# Orbital invariance of the full, diagonal and SP ansätze in second-order F12 theory

Mixing the occupied orbitals of a closed-shell determinant by a unitary matrix multiplies the determinant by a phase. Delocalised and localised orbitals related in this way therefore describe the same reference state. A correlation method is called **orbital invariant** if its result is the same for all such orbital sets.

Explicitly correlated second-order Møller–Plesset theory (MP2-F12) adds functions of the distance between two electrons to the wave function. An *ansatz* is a rule that says which of their coefficients, the amplitudes, may vary. We derive how the amplitudes respond to orbital mixing and which ansätze are invariant.

## 1. Premises

Atomic units are used. A dagger denotes the conjugate transpose, a superscript T the transpose, and $\otimes$ the Kronecker product.

**Reference.** The reference is a closed-shell determinant with Fock operator $\hat F$. The electrons in $n\ge2$ orthonormal spatial orbitals $\phi_1,\dots,\phi_n$, real or complex, are correlated. Any other occupied orbitals are frozen. The indices $i,j,k,l,m$ run over the correlated orbitals, and $F_{mi}=\langle\phi_m|\hat F|\phi_i\rangle$.

**Orbital spaces.** The operator $\hat o$ projects on all occupied orbitals, and $\hat v$ on a finite set of virtual (unoccupied) orbitals. We take $\hat F$ to map the correlated, frozen and virtual spaces each into itself. Its spectrum outside the occupied space lies above the highest occupied orbital energy.

**Geminals.** Write $|kl\rangle=\phi_k(\mathbf r_1)\phi_l(\mathbf r_2)$. Let $f(r_{12})$ be a real function of the electron distance with slope $f'(0)=1$. The choice $f=r_{12}$ defines R12 theory, and a nonlinear $f$ defines F12 theory. The geminals are the two-electron functions

$$
g_{kl}=\hat Q f(r_{12})|kl\rangle,\qquad \hat Q=(1-\hat o_1)(1-\hat o_2)-\hat v_1\hat v_2 . \tag{1}
$$

Subscripts on operators label the electron. The projector $\hat Q$ removes every component with an electron in an occupied orbital, and every product of two virtual orbitals. The $n^2$ geminals are taken to be linearly independent.

**Energy.** The first-order wave function is built by removing two electrons from orbitals $i$ and $j$, placing them in a pair function $u_{ij}$, and summing over pairs. Electrons are indistinguishable, so $u_{ji}(\mathbf r_1,\mathbf r_2)=u_{ij}(\mathbf r_2,\mathbf r_1)$. The second-order energy is the minimum of the closed-shell Hylleraas functional

$$
E=\sum_{ij}\Big[\langle 2u_{ij}-u_{ji}|d_{ij}\rangle+2\,\mathrm{Re}\,\langle 2u_{ij}-u_{ji}|r_{12}^{-1}|ij\rangle\Big], \tag{2}
$$

$$
d_{ij}=(\hat F_1+\hat F_2)u_{ij}-\sum_m\big(u_{mj}F_{mi}+u_{im}F_{mj}\big).
$$

The off-diagonal elements $F_{mi}$ are kept, because mixed orbitals need not be eigenfunctions of $\hat F$.

Each pair function has a conventional part, made of products of two virtual orbitals, and a geminal part. The projector $\hat Q$ commutes with $\hat F_1+\hat F_2$ and annihilates the virtual products, so Eq. (2) has no cross terms between the two parts. From here on, $u_{ij}$ and $E$ denote the geminal part.

## 2. The energy as a trace

Expand each pair function in the geminals:

$$
u_{ij}=\sum_{kl}g_{kl}\,c_{kl,ij}. \tag{3}
$$

Treat an ordered pair as a single index. The amplitude tensor $c$ is then an $n^2\times n^2$ matrix, and Eq. (3) reads $u=gc$, with $u$ and $g$ row vectors of functions.

Define the exchange matrix $P$ and two projectors:

$$
P_{kl,ij}=\delta_{il}\delta_{jk},\qquad P^2=1,\qquad P_\pm=\tfrac12(1\pm P).
$$

The projector $P_+$ selects spatially symmetric pairs, which have singlet spin. The projector $P_-$ selects antisymmetric pairs, which have triplet spin. The exchange condition on $u_{ij}$ becomes $c_{lk,ji}=c_{kl,ij}$, which says that $c$ commutes with $P$.

Four more matrices hold the integrals:

$$
\begin{aligned}
B_{kl,ij}&=\langle g_{kl}|\hat F_1+\hat F_2|g_{ij}\rangle, & X_{kl,ij}&=\langle g_{kl}|g_{ij}\rangle,\\
V_{kl,ij}&=\langle g_{kl}|r_{12}^{-1}|ij\rangle, & \Phi&=F\otimes1+1\otimes F .
\end{aligned}
$$

All four commute with $P$, because they treat the two electrons alike. The matrices $B$, $X$ and $\Phi$ are Hermitian.

The functions $2u_{ij}-u_{ji}$ form the row vector $uM$, where

$$
M=2-P=P_++3P_- .
$$

Singlet pairs thus carry weight 1 and triplet pairs weight 3. The sum over $m$ in $d_{ij}$ is the component $ij$ of $u\Phi$, and the outer sum over $ij$ is a trace. Equation (2) becomes

$$
E[c]=\mathrm{tr}\Big\{M\big(c^\dagger Bc-c^\dagger Xc\,\Phi+c^\dagger V+V^\dagger c\big)\Big\}. \tag{4}
$$

The three ansätze are three sets of matrices that commute with $P$:

- **Full:** there is no further restriction.
- **Diagonal:** $c_{kl,ij}=0$ unless $(k,l)$ equals $(i,j)$ or $(j,i)$, so each pair uses its own geminals.
- **SP:** $c_{kl,ij}=a\,\delta_{ik}\delta_{jl}+b\,\delta_{il}\delta_{jk}$, with the same $a$ and $b$ for all pairs.

Each set is a linear space and contains the sets listed after it.

## 3. The transformation law

Mix the correlated orbitals with an $n\times n$ unitary matrix $U$:

$$
\phi_i'=\sum_m\phi_m U_{mi}.
$$

The operators $\hat F$, $\hat o$ and $\hat v$ depend on the orbital spaces and not on the bases chosen in them. They are unchanged, and so is $\hat Q$. Orbital products transform with

$$
W=U\otimes U,\qquad W_{kl,ij}=U_{ki}U_{lj}.
$$

This matrix is unitary. It commutes with $P$, and hence with $M$, because both electrons are transformed by the same $U$.

Equation (1) is linear in $|kl\rangle$, so $g'=gW$. Each of $B$, $X$ and $V$ has one pair in the bra and one in the ket, and the Fock matrix becomes $F'=U^\dagger FU$. Therefore

$$
B'=W^\dagger BW,\quad X'=W^\dagger XW,\quad V'=W^\dagger VW,\quad \Phi'=W^\dagger\Phi W. \tag{5}
$$

Next we find the amplitudes that describe the same wave function in the new orbitals. If $\hat a_m$ removes an electron of given spin from $\phi_m$, then $\sum_m U_{mi}^*\hat a_m$ removes one from $\phi_i'$. In the wave function, each $u'_{ij}$ multiplies two such operators. Collecting the coefficients of the original operators shows that the new pair functions $u'$ are equivalent to the pair functions $u'W^\dagger$ in the original orbitals.

The wave function is therefore the same if and only if $u'=uW$, that is, $gWc'=gcW$. Since the geminals are independent, $Wc'=cW$, or

$$
\boxed{c'=W^\dagger cW}. \tag{6}
$$

This is the meaning of *covariance*: the amplitudes transform like the integrals in Eq. (5).

## 4. The full ansatz is invariant

Insert Eqs. (5) and (6) into Eq. (4). Between neighbouring factors, $WW^\dagger=1$. For example,

$$
c'^\dagger X'c'\Phi'=W^\dagger\big(c^\dagger Xc\,\Phi\big)W .
$$

The other three terms behave in the same way. The outer factors cancel because the trace is cyclic and $W$ commutes with $M$. With $E'$ the functional built from the new integrals,

$$
E'[c']=E[c]. \tag{7}
$$

The functional has a unique minimum. To see this, use Eq. (7) to pass to orbitals that diagonalise $F$, with energies $\varepsilon_i$. In the quadratic part of $E$, column $ij$ of the amplitudes then meets the matrix $B-(\varepsilon_i+\varepsilon_j)X$. This matrix is positive definite, because the geminals are independent and place both electrons where the spectrum of $\hat F$ lies above the occupied levels. The parts $cP_+$ and $cP_-$ contribute separately with positive weights, so there is a unique minimum on each linear space of amplitudes.

A small change $\delta c$ changes the energy to first order by

$$
\delta E=2\,\mathrm{Re}\,\mathrm{tr}\{M\,\delta c^\dagger R\},\qquad R=Bc-Xc\,\Phi+V. \tag{8}
$$

The residual $R$ commutes with $P$, so the full ansatz admits a change $\delta c$ proportional to $R$. As $M$ is positive definite, stationarity requires $R=0$.

Equations (5) and (6) give $R'=W^\dagger RW$. If $c$ solves $R=0$, then $W^\dagger cW$ solves $R'=0$, and it still commutes with $P$. By uniqueness it is the optimum in the new orbitals. **The optimised full tensor is covariant, and its wave function and energy are invariant.**

The conventional MP2 part has the form of Eq. (4) with virtual products in place of the geminals. Its amplitudes and its matrix $V$ acquire a factor $W$ on the right alone, and the same cancellation makes its energy invariant.

## 5. When a diagonal tensor is invariant

Let $e_{ij}$ be the unit column vector of the ordered pair $ij$. An orthonormal basis of singlet and triplet vectors is

$$
e^+_{ii}=e_{ii},\qquad e^\pm_{ij}=\frac{e_{ij}\pm e_{ji}}{\sqrt2}\quad(i<j).
$$

A tensor of the diagonal ansatz is a diagonal matrix in this basis:

$$
c=\sum_{i\le j}s_{ij}\,e^+_{ij}e^{+\dagger}_{ij}+\sum_{i<j}t_{ij}\,e^-_{ij}e^{-\dagger}_{ij}. \tag{9}
$$

For $i\ne j$, the singlet amplitude is $s_{ij}=c_{ij,ij}+c_{ji,ij}$ and the triplet amplitude is $t_{ij}=c_{ij,ij}-c_{ji,ij}$. Both are symmetric in their indices, and $s_{ii}=c_{ii,ii}$.

We call such a tensor invariant if $W^\dagger cW$ is again of the form (9) for every $U$. By Eq. (6), this is the condition that its wave function can be represented in the diagonal ansatz in every orbital set.

**Theorem.** A diagonal tensor is invariant if and only if all $s_{ij}$ have one common value $s$ and all $t_{ij}$ have one common value $t$.

**Necessity for singlets.** Pick any two orbitals, label them 1 and 2, and rotate them through a real angle $\theta$. With $\kappa=\cos\theta$ and $\sigma=\sin\theta$,

$$
\phi_1'=\kappa\phi_1+\sigma\phi_2,\qquad \phi_2'=-\sigma\phi_1+\kappa\phi_2 .
$$

Multiplying out the orbital products gives

$$
\begin{aligned}
We^+_{11}&=\kappa^2e^+_{11}+\sqrt2\,\kappa\sigma\,e^+_{12}+\sigma^2e^+_{22},\\
We^+_{22}&=\sigma^2e^+_{11}-\sqrt2\,\kappa\sigma\,e^+_{12}+\kappa^2e^+_{22},\\
We^+_{12}&=-\sqrt2\,\kappa\sigma\,e^+_{11}+(\kappa^2-\sigma^2)e^+_{12}+\sqrt2\,\kappa\sigma\,e^+_{22}.
\end{aligned}
$$

The elements of $c'$ are the elements of $c$ between these vectors. Two of the off-diagonal ones are

$$
(We^+_{11})^\dagger c\,(We^+_{22})=\kappa^2\sigma^2\,(s_{11}+s_{22}-2s_{12}), \tag{10}
$$

$$
(We^+_{11})^\dagger c\,(We^+_{12})=\sqrt2\,\kappa\sigma\big[\kappa^2(s_{12}-s_{11})+\sigma^2(s_{22}-s_{12})\big]. \tag{11}
$$

Both must vanish. At $\theta=\pi/4$, Eq. (11) requires $s_{11}=s_{22}$, and Eq. (10) then requires $s_{12}=s_{11}$. The two orbitals were arbitrary, so all singlet amplitudes are equal.

**Necessity for triplets.** For $n=2$ there is a single triplet amplitude and nothing to prove. For $n\ge3$, take a third orbital $k$ that the rotation leaves alone:

$$
We^-_{1k}=\kappa\,e^-_{1k}+\sigma\,e^-_{2k},\qquad We^-_{2k}=-\sigma\,e^-_{1k}+\kappa\,e^-_{2k}.
$$

The off-diagonal element is

$$
(We^-_{1k})^\dagger c\,(We^-_{2k})=\kappa\sigma\,(t_{2k}-t_{1k}). \tag{12}
$$

It vanishes at $\theta=\pi/4$ if and only if $t_{1k}=t_{2k}$. Pairs that share an orbital thus have equal amplitudes. Two disjoint pairs are linked through a third pair, $t_{ij}=t_{il}=t_{kl}$, so all triplet amplitudes are equal.

**Sufficiency.** With common values $s$ and $t$, the two sums in Eq. (9) run over complete bases of the singlet and triplet spaces. Hence $c=sP_++tP_-$. This matrix commutes with every $W$, so $c'=c$, which completes the proof.

Writing out $P_\pm$ identifies the result as the SP form:

$$
\boxed{c_{kl,ij}=a\,\delta_{ik}\delta_{jl}+b\,\delta_{il}\delta_{jk},\qquad a=\frac{s+t}{2},\quad b=\frac{s-t}{2}}. \tag{13}
$$

The necessity proof used real rotations alone, so the theorem also holds when the orbitals are restricted to be real.

**Corollary.** Suppose that a full tensor has the same numerical entries in every orbital set, complex ones included. The mixing $\phi_m'=e^{\mathrm i\chi_m}\phi_m$ multiplies $c_{kl,ij}$ by $e^{\mathrm i(\chi_i+\chi_j-\chi_k-\chi_l)}$. This factor equals 1 for all phases if and only if $(k,l)$ is $(i,j)$ or $(j,i)$. The tensor is therefore diagonal, and by the theorem it has the SP form.

## 6. The SP energy and the cusp amplitudes

For real $s$ and $t$, inserting $c=sP_++tP_-$ into Eq. (4) gives

$$
E_{\rm SP}=s^2\mathcal A_++2s\,\mathcal V_++3\big(t^2\mathcal A_-+2t\,\mathcal V_-\big), \tag{14}
$$

$$
\mathcal A_\pm=\mathrm{tr}\{P_\pm(B-X\Phi)\},\qquad \mathcal V_\pm=\mathrm{Re}\,\mathrm{tr}\{P_\pm V\}.
$$

These four traces are unchanged by Eq. (5). The SP energy is therefore invariant for any fixed $s$ and $t$. It is also invariant at its minimum, where $s=-\mathcal V_+/\mathcal A_+$ and $t=-\mathcal V_-/\mathcal A_-$.

The amplitudes can instead be fixed by the cusp condition, which requires the kinetic energy to cancel the Coulomb singularity where two electrons meet. In the relative coordinate $\mathbf r=\mathbf r_1-\mathbf r_2$, the kinetic energy is $-\nabla_r^2$. Let the reference pair behave as $r^\ell Y_{\ell\mu}$ at small $r$, with $Y_{\ell\mu}$ a spherical harmonic.

Since $f'(0)=1$, a geminal with amplitude $\lambda$ contributes the term $\lambda r^{\ell+1}Y_{\ell\mu}$. The terms that $\hat Q$ subtracts are sums of products of one-electron functions and add no cusp. Using

$$
\nabla_r^2\big(r^{\ell+1}Y_{\ell\mu}\big)=\big[(\ell+1)(\ell+2)-\ell(\ell+1)\big]r^{\ell-1}Y_{\ell\mu}=2(\ell+1)\,r^{\ell-1}Y_{\ell\mu},
$$

we find that the Coulomb term $r^{\ell-1}Y_{\ell\mu}$ cancels when $\lambda=1/[2(\ell+1)]$.

The lowest partial wave allowed by exchange symmetry is the s wave ($\ell=0$) for singlets and the p wave ($\ell=1$) for triplets; the label SP denotes these two waves. The cusp amplitudes are

$$
s=\tfrac12,\quad t=\tfrac14,\qquad a=\tfrac38,\quad b=\tfrac18. \tag{15}
$$

They are the same for every pair, so they meet the condition of the theorem.

Minimising over a smaller set cannot lower the energy. For every orbital set $U$, therefore,

$$
E_{\rm full}\le E_{\rm diag}(U)\le E_{\rm SP}^{\rm opt}\le E_{\rm SP}^{\rm cusp}. \tag{16}
$$

Here the first three energies are minima, and the last uses Eq. (15). The optimised diagonal energy can vary with the orbitals by at most the invariant difference $E_{\rm SP}^{\rm opt}-E_{\rm full}$.

## 7. Numerical illustration: a model 2p shell of F⁻

Take a model of a free fluoride ion in a process plasma, with configuration $1s^22s^22p^6$ and spherically symmetric orbital spaces. Freeze 1s and 2s and correlate $p_x,p_y,p_z$, so that $n=3$. These orbitals share one energy $\varepsilon$. Thus $\Phi$ is $2\varepsilon$ times the unit matrix, and $B$ and $X$ enter through $A=B-2\varepsilon X$.

The nine orbital products split into the terms ¹S, ¹D and ³P, with 1, 5 and 3 spatial components. In the Cartesian orbitals their projectors are

$$
\Pi_{\rm S}=zz^\dagger,\quad \Pi_{\rm D}=P_+-\Pi_{\rm S},\quad \Pi_{\rm P}=P_-,\qquad z=\frac{e_{xx}+e_{yy}+e_{zz}}{\sqrt3}.
$$

Each term occurs once, and $A$ and $V$ commute with spatial rotations. Schur's lemma then gives $A=\sum_LA_L\Pi_L$ and $V=\sum_LV_L\Pi_L$, with $L$ running over the three terms. The equation $R=0$ is solved by $c=\sum_Lc_L\Pi_L$ with $c_L=-V_L/A_L$.

The six values of $A_L$ and $V_L$ below are **assumed** model parameters. All numbers that follow belong to this model and are not predictions for the real ion.

| Term | $A_L$ (hartree bohr²) | $V_L$ (hartree bohr) | $c_L$ (1/bohr) |
|---|---|---|---|
| ¹S | 0.04 | −0.028 | 0.700 |
| ¹D | 0.02 | −0.008 | 0.400 |
| ³P | 0.01 | −0.002 | 0.200 |

**Full and SP ansätze.** Counting components and spin weights in Eq. (4) gives

$$
E_{\rm full}=-\frac{V_{\rm S}^2}{A_{\rm S}}-5\frac{V_{\rm D}^2}{A_{\rm D}}-9\frac{V_{\rm P}^2}{A_{\rm P}}.
$$

In Eq. (14), $\mathcal A_+=A_{\rm S}+5A_{\rm D}$ and $\mathcal A_-=3A_{\rm P}$, and likewise for $\mathcal V_\pm$. The optimised SP amplitudes are $s$ = 0.486 and $t$ = 0.200 per bohr.

**Diagonal ansatz.** With $\Phi$ proportional to the unit matrix, each amplitude in Eq. (9) is optimised separately. Every triplet vector lies in ³P, so $t_{ij}=c_{\rm P}$. A singlet vector $We^+_{ij}$ has a weight $w_{ij}$ in ¹S and the remainder in ¹D. From $z^\dagger We_{ij}=G_{ij}/\sqrt3$, where $G=U^{\mathsf T}U$,

$$
w_{ii}=\tfrac13|G_{ii}|^2,\qquad w_{ij}=\tfrac23|G_{ij}|^2\quad(i<j).
$$

The diagonal integrals of that vector are $A(w)=wA_{\rm S}+(1-w)A_{\rm D}$ and $V(w)=wV_{\rm S}+(1-w)V_{\rm D}$. Minimising $s^2A(w)+2sV(w)$ gives the amplitude $-V(w)/A(w)$ and the energy $\eta(w)=-V(w)^2/A(w)$. Hence

$$
E_{\rm diag}(U)=\sum_{i\le j}\eta(w_{ij})-9\frac{V_{\rm P}^2}{A_{\rm P}}.
$$

For every real $U$, $G$ is the unit matrix, and the singlet sum is $3\eta(\tfrac13)+3\eta(0)$. For the complex orbitals $(p_x\pm\mathrm ip_y)/\sqrt2$ and $p_z$, the nonzero elements are $G_{12}=G_{21}=G_{33}=1$. The singlet sum is then $\eta(\tfrac23)+\eta(\tfrac13)+4\eta(0)$. Subtracting and using a common denominator gives

$$
\Delta E=\eta(\tfrac23)-2\eta(\tfrac13)+\eta(0)=-\frac{2A_{\rm S}^2A_{\rm D}\,(c_{\rm S}-c_{\rm D})^2}{(A_{\rm S}+2A_{\rm D})(2A_{\rm S}+A_{\rm D})}. \tag{17}
$$

This difference vanishes if and only if $c_{\rm S}=c_{\rm D}$, in which case the full optimum itself has the SP form.

**Results.** Evaluating Eq. (4) with the $9\times9$ matrices in three orbital sets, each containing $p_z$, gives these geminal energies in meV:

| Ansatz | $p_x,\ p_y$ | $(p_y\pm p_x)/\sqrt2$ | $(p_x\pm\mathrm ip_y)/\sqrt2$ |
|---|---|---|---|
| Full | -1066.7 | -1066.7 | -1066.7 |
| Diagonal, optimised | -1017.7 | -1017.7 | -1037.3 |
| SP, optimised | -996.7 | -996.7 | -996.7 |
| SP, cusp values | -989.8 | -989.8 | -989.8 |

The full and SP rows are constant, and each column obeys Eq. (16).

The real rotation leaves the diagonal energy unchanged, but it changes the diagonal wave function. In the Cartesian orbitals the optimised amplitudes are $s_{xx}=s_{yy}$ = 0.550 and $s_{xy}$ = 0.400 per bohr. By Eq. (10), the same wave function needs an off-diagonal amplitude of 0.0750 per bohr after a rotation through $\pi/4$, which the diagonal ansatz excludes. Equal energies in two orbital sets therefore do not establish invariance of the wave function.

The complex mixing changes the energy as well. It lowers the model's diagonal energy by 19.6 meV, in agreement with Eq. (17) and within the bound of 70.0 meV set by Eq. (16).

The diagonal energies in the real and the complex orbitals separate quadratically on either side of $V_{\rm S}$ = −0.0160 hartree bohr, as the plot of each energy above $E_{\rm full}$ shows when $V_{\rm S}$ is varied and the other five parameters keep their assumed values. At that point $c_{\rm S}=c_{\rm D}$, so the full optimum has the SP form, and both diagonal energies and the optimised SP energy reach $E_{\rm full}$. The cusp amplitudes give a higher energy throughout, and the order of Eq. (16) holds for every $V_{\rm S}$.

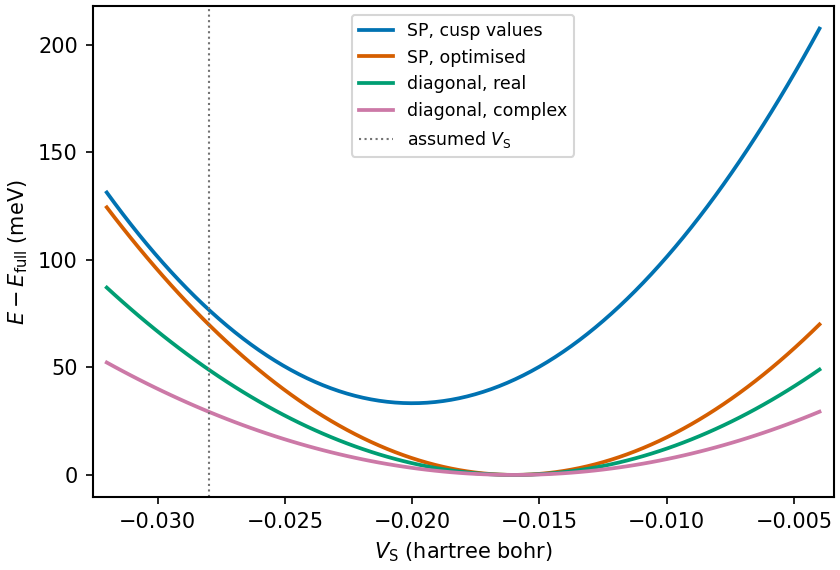

